Minimum write energy at fixed error in spin-torque logic

A spin-torque gate stores its output by reversing a magnetic free layer. A larger write current shortens the pulse but raises the heating power. At a fixed error probability this trade has an optimum: the current is twice the critical current, and the Joule energy is

Emin = 2 Ic² R τ ln[π²Δ/(4ε)].

Here Ic is the critical current, R the junction resistance, τ the damping time, Δ the thermal stability and ε the write error probability. The logarithm is natural. The result belongs to a model with linear growth of the angle and no thermal noise during the pulse. Two derivations follow, and the last sections state their premises and compute what two of them cost.

1. The model

The free layer is a CoFeB film between two tunnel barriers. It is treated as a macrospin: one magnetisation vector of fixed length. Its easy axis is perpendicular to the film, and θ is the angle between the magnetisation and the initial easy direction. The energy is Eb sin²θ, and Δ = Eb/(kB T).

The two outer reference layers point in opposite directions, so that the damping-like torques from the two barriers have the same sign on the free layer. The current polarity is the one that drives θ away from zero. If the barriers contribute angular rates a₁I sin θ and a₂I sin θ, with constant a₁ and a₂, then

dθ/dt = (a₁ + a₂) I sin θ − (1/τ) sin θ cos θ.

The second term is damping in the uniaxial energy. Precession about the easy axis leaves θ unchanged. Define

Ic = 1/[(a₁ + a₂)τ] and i = I/Ic.

The equation becomes

dθ/dt = (i − cos θ) sin θ/τ.

For small θ this reduces to linear growth:

dθ/dt = (i − 1)θ/τ.

A constant current therefore needs i > 1 to amplify the angle. The model uses this linear law all the way to θ = π/2.

When the pulse ends, i = 0 and dθ/dt = −sin θ cos θ/τ. An angle below π/2 then falls back to zero, while an angle between π/2 and π moves on to π. A write error is therefore the event θ < π/2 at the end of the pulse, with noise after the pulse left out.

Before the pulse the layer is in thermal equilibrium in its initial well. For small angles the Boltzmann weight is exp(−Δθ²), and the area element on the sphere is proportional to θ dθ. The normalised density, extended to all θ ≥ 0, is

P(θ₀) = 2Δθ₀ exp(−Δθ₀²).

The resistance R is the series resistance of both barriers and is held constant. The write energy is the heat R∫I²dt in the junction.

For the worked numbers, Δ = 60 and ε = 10⁻¹² are given. The assumed parameters of the model junction are Ic = 2 × 10⁻⁵ A, R = 10000 Ω and τ = 1 ns. Energies and times computed from them are those of this model junction.

2. First derivation: follow one trajectory

This route starts with a rectangular pulse of height i > 1 and duration t.

Step 1: find the critical starting angle.

The linear law gives

θ(t) = θ₀ exp[(i − 1)t/τ].

The starting angle that just reaches π/2 at the end of the pulse is

θc = (π/2) exp[−(i − 1)t/τ].

Every start with θ₀ < θc ends below π/2 and is an error.

Step 2: find the error probability.

Integrate the thermal density from zero to θc:

ε = ∫₀^θc 2Δθ₀ exp(−Δθ₀²) dθ₀ = 1 − exp(−Δθc²).

For ε ≪ 1 this becomes ε = Δθc². The size of this step can be bounded. The full relation is Δθc² = −ln(1 − ε), which lies between ε and ε/(1 − ε). Replacing it by ε changes the logarithm below by at most −ln(1 − ε).

Insert θc:

ε = (π²Δ/4) exp[−2(i − 1)t/τ].

The factor 2 in the exponent arises because the probability depends on the square of the angle.

Step 3: find the pulse duration.

Define

L = ln[π²Δ/(4ε)].

Solving the error formula for t gives

t = τL/[2(i − 1)].

L does not depend on the current.

Step 4: find and minimise the energy.

With I = iIc,

E(i) = I²Rt = Ic²RτL · i²/[2(i − 1)].

The current enters through f(i) = i²/(i − 1). Its derivative is

df/di = [2i(i − 1) − i²]/(i − 1)² = i(i − 2)/(i − 1)².

For i > 1 the derivative is negative below i = 2 and positive above it. Thus i = 2 is the minimum over this whole range, with f(2) = 4. The energy there is

Emin = 2Ic²RτL = 2Ic²Rτ ln[π²Δ/(4ε)].

The optimal pulse lasts t = τL/2.

3. Second derivation: follow the ensemble and complete the square

This route does not solve for individual trajectories and does not fix the pulse shape. The reduced current i(t) may vary during a pulse of duration T.

Step 1: write the transport equation.

Let w = θ². The linear law gives

dw/dt = 2κ(t)w, with κ(t) = [i(t) − 1]/τ.

Let p(w,t) be the probability density of w over many write attempts. Conservation of probability requires

∂p/∂t + ∂(2κwp)/∂w = 0.

The thermal starting density is p(w,0) = Δ exp(−Δw), an exponential with mean 1/Δ.

Step 2: solve for the density.

Try an exponential with a time-dependent mean s(t):

p(w,t) = (1/s) exp(−w/s).

The two terms of the transport equation are

∂p/∂t = (1/s)(ds/dt)(w/s − 1)p,
∂(2κwp)/∂w = −2κ(w/s − 1)p.

Their sum vanishes for every w if

ds/dt = 2κs.

The density therefore keeps its exponential form, and its mean follows

ln[s(T)/s(0)] = 2∫₀ᵀκ dt, with s(0) = 1/Δ.

Step 3: turn the error target into a constraint.

An error has w < π²/4 at time T. Integrating the exponential density gives

ε = 1 − exp[−π²/(4s(T))].

For ε ≪ 1, s(T) = π²/(4ε). Put this into the growth law:

∫₀ᵀ(i − 1)dt = (τ/2) ln[π²Δ/(4ε)] = τL/2.

A fixed error thus fixes the area of the pulse above the critical current. Every waveform with this area gives the same error in the model.

Step 4: bound the energy.

For any value of i,

i² = 4(i − 1) + (i − 2)².

Multiply by Ic²R, integrate over the pulse and use the area constraint:

E = 2Ic²RτL + Ic²R∫₀ᵀ(i − 2)²dt.

The first term is the same for every waveform that meets the error target. The second term cannot be negative, and it vanishes for i = 2 throughout the pulse. Hence

Emin = 2Ic²Rτ ln[π²Δ/(4ε)].

This is the result of the first derivation, now shown to be the minimum over pulse shapes as well as over pulse heights.

A ramp shows the use of the formula. Let i rise linearly from 1 to 1 + q during the pulse. The area constraint qT/2 = τL/2 gives T = τL/q. The energy is

E = Ic²RT(1 + q + q²/3) = Ic²RτL(1/q + 1 + q/3).

Setting the derivative −1/q² + 1/3 to zero gives q = √3. The best ramp costs Ic²RτL(1 + 2/√3), which is 7.7 % above the rectangular pulse at i = 2.

4. Worked numbers for the model junction

With Δ = 60 and ε = 10⁻¹², the logarithm is L = 32.6. The optimum is

current: I = 2Ic = 4.00 × 10⁻⁵ A
duration: t = τL/2 = 16.3 ns
energy: Emin = 2.61 × 10⁻¹³ J.

Other rectangular pulses with the same error follow from the formulas for t and E:

i = 3/2: t = 32.6 ns, E = 2.94 × 10⁻¹³ J
i = 2: t = 16.3 ns, E = 2.61 × 10⁻¹³ J
i = 3: t = 8.16 ns, E = 2.94 × 10⁻¹³ J
i = 4: t = 5.44 ns, E = 3.48 × 10⁻¹³ J

Two design rules follow.

First, speed has a computable price. Relative to the optimum,

E/Emin = i²/[4(i − 1)].

At i = 3 the pulse is half as long as at i = 2, and the energy is 9/8 of the minimum. At i = 3/2 the energy is also 9/8 of the minimum, but the pulse is twice as long as at i = 2. The equality follows from

i²/(i − 1) = (i − 1) + 2 + 1/(i − 1),

which is unchanged when i − 1 is replaced by its reciprocal. Of two such currents, the larger one gives the shorter pulse at equal energy.

Second, reliability enters through a logarithm. Reducing ε by a factor of ten adds 2Ic²Rτ ln 10 to Emin. For the model junction this is 1.84 × 10⁻¹⁴ J per decade.

The double barrier enters through Ic and R. Compare it with a single-barrier junction that has the same τ and Δ. Let each barrier have the same torque coefficient a and resistance r. One barrier gives Ic²R = r/(aτ)². Two barriers give

Ic²R = 2r/(2aτ)² = r/[2(aτ)²].

In this comparison the second barrier halves the minimum energy: the critical current falls by a factor of two, while the resistance doubles.

5. What each route assumes

Both derivations use these premises:

• The free layer is a uniaxial macrospin with a damping-like torque whose coefficient is constant.
• The initial angles follow the small-angle Boltzmann density.
• The angle grows linearly up to π/2.
• Thermal noise is absent during and after the pulse.
• The error is small, ε ≪ 1, and π²Δ/(4ε) > 1.
• R is constant, and the energy counted is the heat in R.

The first derivation also assumes a rectangular pulse with i > 1. It uses the solution for one trajectory and a derivative with respect to pulse height.

The second derivation allows i to vary in time. It needs conservation of probability and finite integrals of i and i² over the pulse. Its energy bound comes from an algebraic identity and needs no derivative.

6. Removing two shared premises

Thermal noise during the pulse

Keep linear growth, but add isotropic noise to the two small transverse components of the magnetisation. Assume that its strength does not depend on current. The components remain Gaussian, so w = θ² remains exponentially distributed. Its mean s now obeys

ds/dt = 2(i − 1)s/τ + 2/(τΔ).

The last term is fixed by equilibrium: at i = 0 the stationary mean must be 1/Δ. For a rectangular pulse starting from s = 1/Δ,

s(t) = {i exp[2(i − 1)t/τ] − 1}/[(i − 1)Δ].

Set s(t) = π²/(4ε) and solve for the duration:

t = τ/[2(i − 1)] · ln{[1 + (i − 1)π²Δ/(4ε)]/i}.

The logarithm now depends on i, so the optimum moves. Minimising i²t numerically gives i = 1.97 and E = 2.55 × 10⁻¹³ J. This energy is 2.1 % below Emin. At a given current i > 1, the noise term in the equation for s increases the mean square angle and so shortens the pulse needed for the target error.

The full angular law

Now leave out noise during the pulse, but keep dθ/dt = (i − cos θ) sin θ/τ. With m = cos θ, the time from θc to π/2 is

t = τ∫₀^mc dm/[(i − m)(1 − m²)], with mc = cos θc.

The partial fractions are

1/[(i − m)(1 − m²)] = 1/[2(i − 1)(1 − m)] + 1/[2(i + 1)(1 + m)] − 1/[(i² − 1)(i − m)].

Integrate, then use 1 − mc = θc²/2 to leading order and θc² = ε/Δ:

t = τ/[2(i − 1)] · { ln(2Δ/ε) + [(i − 1)/(i + 1)] ln 2 − [2/(i + 1)] ln[i/(i − 1)] }.

Minimising i²t numerically gives i = 1.96 and E = 2.57 × 10⁻¹³ J, which is 1.4 % below Emin.

In both cases the leading term of the duration for small ε is τ ln(1/ε)/[2(i − 1)]. As ε tends to zero at fixed Δ, the optimal current therefore tends to 2Ic, and the ratio of the minimum energy to 2Ic²Rτ ln(1/ε) tends to one.

The reduced current i is varied for rectangular pulses at fixed Δ = 60 and ε = 10⁻¹², and the write energy is plotted in units of Emin = 2Ic²RτL for the linear model and for each of the two corrections. All three curves are shallow around their minima, which lie at or just below i = 2. Over the plotted range both corrections lower the energy, most strongly at small i.

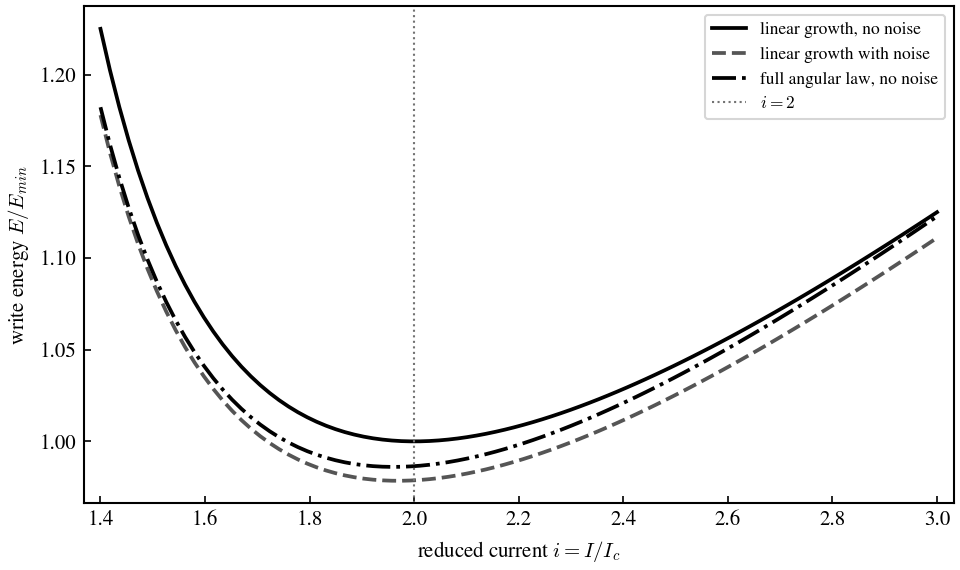

